# The multiplier as slope: a relaxed torsional scan of disilane

## Problem

A model of disilane, Si₂H₆, has one SiH₃ group held fixed. The other turns about the Si–Si axis and keeps its threefold symmetry. The Si–Si distance and the heights of all hydrogens along the axis are frozen. One moving hydrogen then has plane coordinates $(x,y)$, with polar form $(\rho,\varphi)$, and its two partners follow by symmetry. The angle $\varphi$ is the H–Si–Si–H torsion, counted from an eclipsed position. The model energy, for all three moving hydrogens together, is

$$E=\tfrac12 k(\rho-a)^2+\tfrac12 V(1+\cos3\varphi)\,[1-\gamma(\rho-a)].$$

All four parameters are assumed:

- torsional energy $V$ = 50 meV
- radial force constant $k$ = 5 eV/Å²
- coupling $\gamma$ = 3 Å⁻¹
- reference radius $a$ = 1.4 Å

The scan fixes $q(x,y)=\varphi$ at the value $c$ and relaxes everything else. It runs from the staggered form at 60° to the eclipsed form at 120°.

At $c$ = 80°, find

1. the Lagrange multiplier, and from it the slope of the relaxed profile;
2. the curvature of the profile;
3. the energy rise over the next 5°, to second order.

Then find the barrier from the multiplier alone. Angles in formulas are in radians.

## Solution

### Step 1. The slope, in general

Let $\mathbf x$ hold the internal coordinates, with rigid translations and rotations removed. Take the convention

$$L=E(\mathbf x)-\lambda\,[q(\mathbf x)-c].$$

Stationarity gives $\nabla E=\lambda\mathbf b$ with $\mathbf b=\nabla q$, together with $q=c$. Write $H$ and $q''$ for the matrices of second derivatives of $E$ and $q$, and set $W=H-\lambda q''$.

The premises are that $E$ and $q$ are twice continuously differentiable, that $\mathbf b\neq0$, and that $\mathbf v^TW\mathbf v>0$ for every nonzero $\mathbf v$ with $\mathbf b^T\mathbf v=0$. The point is then a strict constrained minimum, and by the implicit function theorem it moves along a smooth branch $\mathbf x^*(c)$.

**Predict:** the relaxed coordinates can change with $c$. Does the slope of $E^*(c)=E(\mathbf x^*(c))$ need their rates of change?

It does not. Differentiating $q(\mathbf x^*(c))=c$ gives $\mathbf b^T\mathbf x^{*\prime}=1$, so

$$\frac{dE^*}{dc}=\nabla E^T\mathbf x^{*\prime}=\lambda\,\mathbf b^T\mathbf x^{*\prime}=\lambda .$$

Along the branch, therefore, $E^*(c_2)-E^*(c_1)=\int_{c_1}^{c_2}\lambda\,dc$.

### Step 2. Relax the radius and read off the slope

At fixed $\varphi=c$ the remaining freedom is $\rho$. Setting $\partial E/\partial\rho=0$ gives

$$\rho-a=\frac{\gamma V(1+\cos3c)}{2k}.$$

At 80° this is 0.00750 Å, so $\rho$ = 1.4075 Å.

**Predict:** which component of the Cartesian gradient survives at this point?

The radial one is zero. The tangential one is $(1/\rho)\,\partial E/\partial\varphi$. Since $\mathbf b$ is also tangential, with length $1/\rho$, the condition $\nabla E=\lambda\mathbf b$ yields

$$\lambda=\frac{\partial E}{\partial\varphi}=-\tfrac32V\sin3c\,[1-\gamma(\rho-a)].$$

The tangential gradient is 45.1 meV/Å. Multiplied by $\rho$, it gives

**$\lambda$ = 63.5 meV/rad**, or 1.11 meV per degree.

This is the slope of the relaxed profile, obtained from a single scan point.

### Step 3. The curvature, in general

**Predict:** differentiate $\nabla E=\lambda\nabla q$ along the branch. Which term appears besides $H\mathbf x^{*\prime}$ and $\lambda'\mathbf b$?

The vector $\nabla q$ can change too, which adds $\lambda q''\mathbf x^{*\prime}$:

$$H\mathbf x^{*\prime}=\lambda'\mathbf b+\lambda q''\mathbf x^{*\prime}
\quad\Longrightarrow\quad W\mathbf x^{*\prime}=\lambda'\mathbf b .$$

If $W$ is invertible, multiply by $\mathbf b^TW^{-1}$ and use $\mathbf b^T\mathbf x^{*\prime}=1$:

$$\frac{d^2E^*}{dc^2}=\lambda'=\frac{1}{\mathbf b^TW^{-1}\mathbf b}.$$

If instead $W\mathbf n=0$ for some $\mathbf n\neq0$, the minimum condition forces $\mathbf b^T\mathbf n\neq0$. Multiplying $W\mathbf x^{*\prime}=\lambda'\mathbf b$ by $\mathbf n^T$ then gives $\lambda'=0$: the curvature vanishes there, and the inverse is not needed.

### Step 4. Build $W$ for the model

The fixed SiH₃ group removes the rigid motions, so $(x,y)$ are internal coordinates. Use the unit vectors along the radius and the tangent at the relaxed point. In this basis the second-derivative matrix of any smooth $f$ is

$$\begin{pmatrix} f_{\rho\rho} & f_{\rho\varphi}/\rho-f_\varphi/\rho^2\\ f_{\rho\varphi}/\rho-f_\varphi/\rho^2 & f_{\varphi\varphi}/\rho^2+f_\rho/\rho\end{pmatrix},$$

where subscripts denote partial derivatives.

**Predict:** for $q=\varphi$, which entries of $q''$ are nonzero?

Only the off-diagonal ones, each equal to $-1/\rho^2$. In $H$ the off-diagonal entries contain $-E_\varphi/\rho^2=-\lambda/\rho^2$. Subtracting $\lambda q''$ cancels that piece exactly. With $E_\rho=0$,

$$W=\begin{pmatrix}k & E_{\rho\varphi}/\rho\\ E_{\rho\varphi}/\rho & E_{\varphi\varphi}/\rho^2\end{pmatrix},\qquad \mathbf b=\begin{pmatrix}0\\1/\rho\end{pmatrix}.$$

The direction allowed by the constraint is radial, and $k>0$, so the minimum condition holds. The remaining derivatives are

$$E_{\rho\varphi}=\tfrac32\gamma V\sin3c,\qquad E_{\varphi\varphi}=-\tfrac92V\cos3c\,[1-\gamma(\rho-a)].$$

| Quantity | Value |
|---|---|
| $W_{\rho\rho}$ | 5 eV/Å² |
| $W_{\rho t}$ | −0.138 eV/Å² |
| $W_{tt}$ | 0.0555 eV/Å² |
| $b_t$ | 0.710 Å⁻¹ |

Here $t$ labels the tangential direction. Inverting the 2 × 2 matrix gives

$$\frac{d^2E^*}{dc^2}=\frac{\det W}{b_t^2\,W_{\rho\rho}}=E_{\varphi\varphi}-\frac{E_{\rho\varphi}^2}{k}.$$

The first term is 110 meV/rad², the curvature at frozen radius. Relaxation subtracts 7.59 meV/rad², leaving

**$d^2E^*/dc^2$ = 102 meV/rad².**

**Predict:** what happens if $H$ is used in place of $W$?

The uncancelled piece replaces $E_{\rho\varphi}$ by $E_{\rho\varphi}-\lambda/\rho$. The result would be 98.5 meV/rad², which is too small.

### Step 5. Forecast the next scan point

For a step $\delta$ = 5° = 0.08727 rad, Taylor expansion to second order gives

$$\Delta E^*\approx\lambda\delta+\tfrac12\lambda'\delta^2 .$$

The two terms are 5.54 meV and 0.390 meV, so the forecast is

**$\Delta E^*$ ≈ 5.93 meV.**

To check it, insert the relaxed radius into $E$. With $w=1+\cos3c$,

$$E^*(c)=\tfrac12Vw-\frac{\gamma^2V^2w^2}{8k}.$$

The difference between the two relaxed energies is 5.86 meV. What separates it from the forecast is the third and higher orders of the expansion.

Torsion angle $c$ runs from 60° to 120° in the plot of the relaxed energy $E^*$, with $V$ = 50 meV, $k$ = 5 eV/Å² and $\gamma$ = 3 Å⁻¹ held fixed. The straight line of slope $\lambda$ and the second-order expansion, both built from the single scan point at 80°, touch the profile there. Close to that point the second-order curve follows the profile better than the line does, but towards the eclipsed form both overshoot it.

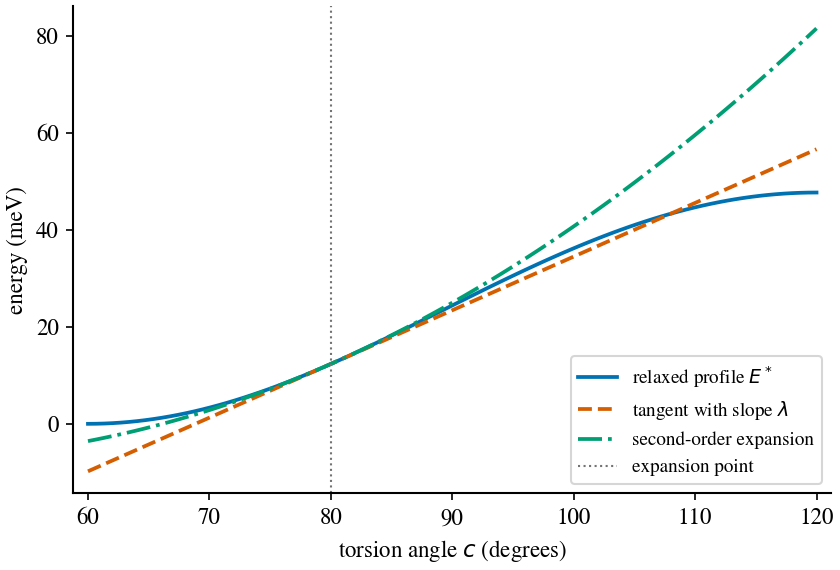

### Step 6. Recover the barrier from the multiplier

**Predict:** $\lambda$ vanishes at both ends of the scan. Does its integral vanish as well?

Between the ends $\sin3c<0$, and the bracket in $\lambda$ is positive for these parameters, so $\lambda>0$ and the energy climbs throughout. Substitute $w=1+\cos3c$, with $dw=-3\sin3c\,dc$. The limits become 0 and 2:

$$\Delta E^*=\int\lambda\,dc=\int_0^2\tfrac12V\left(1-\frac{\gamma^2Vw}{2k}\right)dw=V-\frac{\gamma^2V^2}{2k}.$$

**The model barrier is 47.8 meV.** It lies below $V$ by 2.25 meV, the energy released when the radius relaxes at the eclipsed form.